Dear colleague,

You want to know how far threading dislocations alone shorten the luminescence lifetime of an n-type InP buffer grown on silicon for lasers. For straight parallel cores of areal density N and capture radius a, and holes with diffusion coefficient D, the mean lifetime is

τ ≈ [ln(R/a) − 3/4] / (2πDN),   R = 1/√(πN) ≫ a.   (1)

Below I derive it twice, list what each derivation assumes, and apply it to a model buffer.

THE MODEL AND THE MEANING OF τ

The dislocations run perpendicular to the film, from its bottom to its top, and both faces reflect holes. Each dislocation gets a circular cell of area πR² = 1/N. No net hole current crosses the cell edge r = R, and every hole that reaches r = a is captured. At t = 0 the hole density p has the uniform value p₀ for a < r < R. Afterwards

∂p/∂t = (D/r) ∂/∂r (r ∂p/∂r),   p(a,t) = 0,   ∂p/∂r = 0 at r = R.   (2)

Injection is low, so the electron density keeps its uniform doping value and the radiative rate per volume is proportional to p. Photons are collected with the same efficiency from all points and are not reabsorbed. The signal I(t) is then proportional to the number of surviving holes, and I(t)/I(0) equals the surviving fraction S(t). Radiative and other bulk losses are left out of (2) and come in near the end.

The fraction captured between t and t + dt is −(dS/dt) dt. Integration by parts turns the mean capture time into

τ = ∫₀^∞ S(t) dt = ∫₀^∞ I(t) dt / I(0).   (3)

This is the convention for τ throughout: the area under the decay curve divided by its initial height.

FIRST DERIVATION: COUNTING HOLES THROUGH A CIRCLE

Choose a radius r between a and R. Per unit length of dislocation, π(R² − r²)p₀ holes start outside it. They cannot leave through the cell edge. Nor can they stay for ever: a steady density with no flux at R and zero value at a vanishes everywhere, so each mode of (2) decays. Over all time, therefore, the net number of holes crossing the circle inward equals the number that started outside.

The inward current density is D ∂p/∂r. Define the time-integrated density P(r) = ∫₀^∞ p(r,t) dt. The count reads

2πr D dP/dr = π(R² − r²) p₀,

so that

dP/dr = p₀ (R² − r²)/(2Dr).   (4)

Because p(a,t) = 0 at all t > 0, P(a) = 0. Integration from a to r gives

P(r) = (p₀/2D) [R² ln(r/a) − (r² − a²)/2].   (5)

The surviving fraction is the average of p/p₀ over the annulus. With (3),

τ = 2/[p₀(R² − a²)] · ∫ₐᴿ r P(r) dr.

Two integrals are needed:

∫ₐᴿ r ln(r/a) dr = (R²/2) ln(R/a) − (R² − a²)/4,
∫ₐᴿ r (r² − a²) dr = (R² − a²)²/4.

Inserting them yields

τ = (1/8D) [4R⁴ ln(R/a)/(R² − a²) − 3R² + a²].   (6)

No assumption about the ratio R/a has entered so far. For a ≪ R the bracket tends to 4R² ln(R/a) − 3R², hence

τ ≈ (R²/2D) [ln(R/a) − 3/4].

With R² = 1/(πN) this is (1). The 3/4 has two sources: averaging the logarithm over the cell subtracts 1/2, and the quadratic term in (5) subtracts another 1/4.

SECOND DERIVATION: THE TRANSFORMED DECAY

Now solve the time-dependent problem through its Laplace transform and take the area under the decay at the end. Let p̂(r,s) = ∫₀^∞ e^(−st) p(r,t) dt and q = √(s/D). Equation (2) becomes

s p̂ − p₀ = (D/r) d/dr (r dp̂/dr).

A particular solution is p₀/s. The homogeneous solutions are the modified Bessel functions I₀(qr) and K₀(qr). Write x = qR and y = qa. Since I₀′ = I₁ and K₀′ = −K₁, the combination with zero slope at R is K₁(x)I₀(qr) + I₁(x)K₀(qr). Absorption at a fixes its amplitude:

p̂ = (p₀/s) {1 − [K₁(x)I₀(qr) + I₁(x)K₀(qr)]/Δ},
Δ = I₀(y)K₁(x) + K₀(y)I₁(x).   (7)

To average over the annulus, use ∫ r I₀(qr) dr = r I₁(qr)/q and ∫ r K₀(qr) dr = −r K₁(qr)/q. The contributions at R cancel, and the transform of S is

Ŝ(s) = (1 − f)/s,
f = [2y/(x² − y²)] · M/Δ,
M = I₁(x)K₁(y) − K₁(x)I₁(y).   (8)

Since S is not negative, Ŝ(s) rises to the integral in (3) as s falls to zero. So τ is the limit of (1 − f)/s, and f is needed to second order in q. With ℓ(z) = ln(z/2) + γ, where γ is Euler's constant, the small-argument series are

I₀(z) = 1 + z²/4 + …
I₁(z) = z/2 + z³/16 + …
K₀(z) = −ℓ(z) + …
K₁(z) = 1/z + (z/2)[ℓ(z) − 1/2] + …

Put L = ln(R/a) = ℓ(x) − ℓ(y). In M and in xΔ the separate logarithms combine into L:

M = (x² − y²)/(2xy) + (x⁴ − y⁴)/(16xy) − (xy/4)L + …
xΔ = 1 + y²/4 + (x²/2)(L − 1/2) + …

The omitted terms are of order q⁴. Multiplying M by 2xy/(x² − y²) gives

1 + (x² + y²)/8 − x²y²L/[2(x² − y²)] + …

Dividing this by xΔ gives f, and to second order

1 − f = x⁴L/[2(x² − y²)] − 3x²/8 + y²/8.   (9)

Divide by s = Dq². The factors of q cancel, and the limit is

τ = (1/8D) [4R⁴L/(R² − a²) − 3R² + a²],

which is (6). For a ≪ R it becomes (1) again.

WHAT EACH ROUTE ASSUMES

Both routes use the circular cell with no net current at its edge, complete capture at r = a, reflecting film faces, a uniform start, and diffusion without drift or bulk loss. Both use a ≪ R in the last step alone.

The counting route needs radial symmetry, a D that does not change with time, and the eventual capture of all holes. It does not need D to be the same at all radii: for a bounded positive D(r), equation (4) holds with D(r) in place of D, and one further integration gives P. A non-uniform radial start is handled by replacing π(R² − r²)p₀ with the number of holes that start outside r. What this route delivers is the area under the decay, not its shape.

The transform route needs a D that is constant in space as well as in time, because the Bessel functions solve the equation for constant D. It uses the uniform start in the particular solution p₀/s. In return, (8) contains the whole decay, and this is what lets us add a bulk lifetime below.

NUMBERS FOR A MODEL BUFFER

Take N = 10⁸ cm⁻² as the given dislocation density. I assume D = 3 cm²/s and a = 20 nm; the lifetimes below belong to this model layer and are not measured properties of InP. The cell radius is R = 564 nm, so R/a = 28.2. Formula (1) gives τ = 1.37 ns and formula (6) gives 1.376 ns.

The difference between them follows by subtraction:

τ(6) − τ(1) = (a²/8D) [4R² ln(R/a)/(R² − a²) + 1].   (10)

It is positive, so (1) lies below (6). Here it amounts to 0.17 percent of τ(1). With the same D and a, three densities give:

N = 10⁷ cm⁻²:  R = 1780 nm,  τ(1) = 19.8 ns,  τ(6) = 19.8 ns
N = 10⁸ cm⁻²:  R = 564 nm,  τ(1) = 1.37 ns,  τ(6) = 1.38 ns
N = 10⁹ cm⁻²:  R = 178 nm,  τ(1) = 0.0763 ns,  τ(6) = 0.0780 ns

The lifetime falls faster than 1/N, because R shrinks as N grows. Differentiating (1) at fixed a and D gives

d ln τ / d ln N = −1 − 1/{2[ln(R/a) − 3/4]},   (11)

which is −1.19 at the middle density.

READING N FROM A LIFETIME

Suppose a second buffer with the same D and a gives a mean lifetime of 4 ns, a made-up reading without bulk loss. Solving (1) for N gives 4.04 × 10⁷ cm⁻². Scaling the first buffer by τ ∝ 1/N would give 3.43 × 10⁷ cm⁻², which is too low because it ignores the change of the logarithm.

Formula (1) is compared here with the scaling τ ∝ 1/N drawn through the first buffer, without bulk loss and with D = 3 cm²/s and a = 20 nm held fixed. The two curves cross at N = 10⁸ cm⁻², and formula (1) falls more steeply. The horizontal line at 4 ns therefore meets the 1/N curve at a lower density than it meets formula (1).

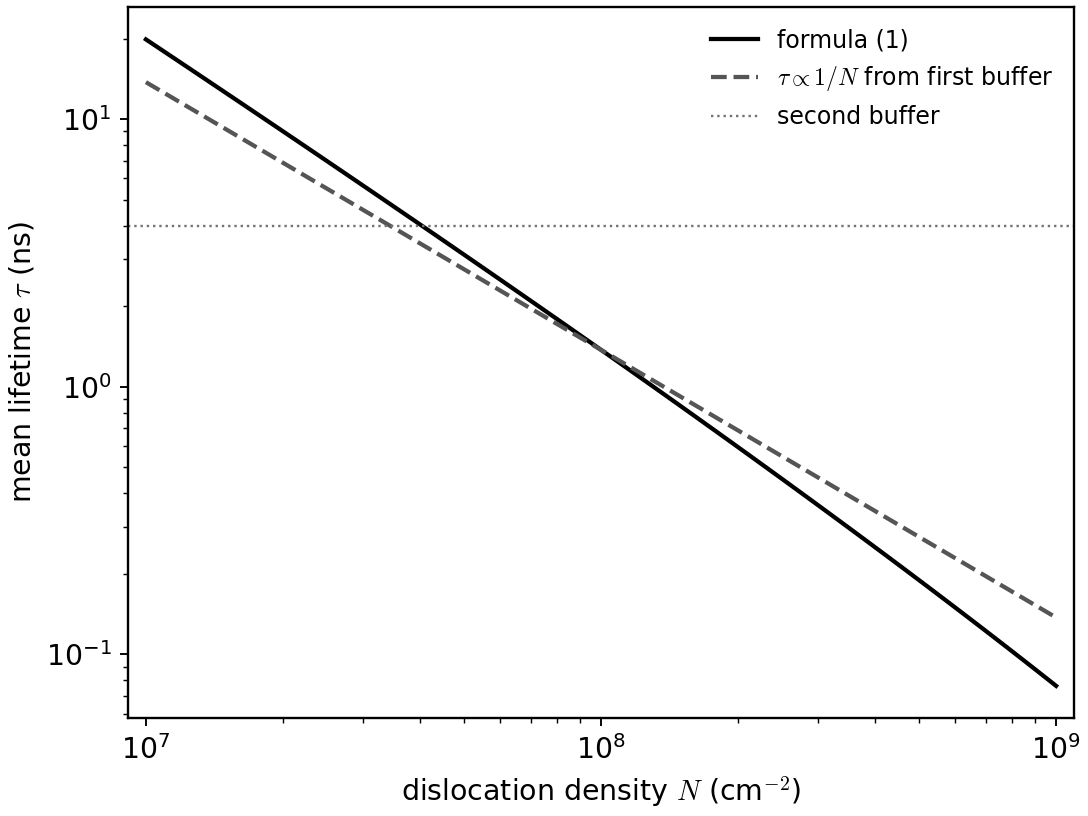

WHY THE LATE SLOPE IS A DIFFERENT LIFETIME

The solution of (2) is a sum of modes, so S(t) = Σ cₙ exp(−t/τₙ) with τₙ = 1/(Dkₙ²). The kₙ are the positive roots of

J₀(ka)Y₁(kR) = Y₀(ka)J₁(kR).

Each weight cₙ is the squared area integral of the mode, divided by the cell's annular area and by the area integral of the squared mode. It is therefore not negative, and the weights add up to S(0) = 1. By (3), τ = Σ cₙτₙ. This weighted mean is smaller than the longest time τ₁, since the uniform start does not vanish at a and so is not a single mode.

In the model buffer the smallest root gives τ₁ = 1.404 ns, with weight c₁ = 0.980. If you fit the late slope and insert τ₁ as τ in (6), you obtain too low a dislocation density. Use the area under the normalised decay instead.

ADDING A BULK LIFETIME

Let holes also be lost everywhere at the rate 1/τ_b. The factor exp(−t/τ_b) then multiplies p, and the measured mean lifetime is

τ_obs = Ŝ(1/τ_b),   (12)

with Ŝ from (8). In terms of the modes, τ_obs = Σ cₙτₙ/(1 + τₙ/τ_b). The function u/(1 + u/τ_b) is concave in u, so Jensen's inequality gives

τ_obs ≤ 1/(1/τ + 1/τ_b).   (13)

For an assumed τ_b = 5 ns, (12) gives τ_obs = 1.075 ns, while adding the rates on the right of (13), with τ from (6), gives 1.079 ns. Subtracting 1/τ_b from 1/τ_obs therefore overstates the dislocation rate and hence N. To correct a reading for bulk loss, solve (12) for N with your values of D, a and τ_b.

Yours sincerely,
Martin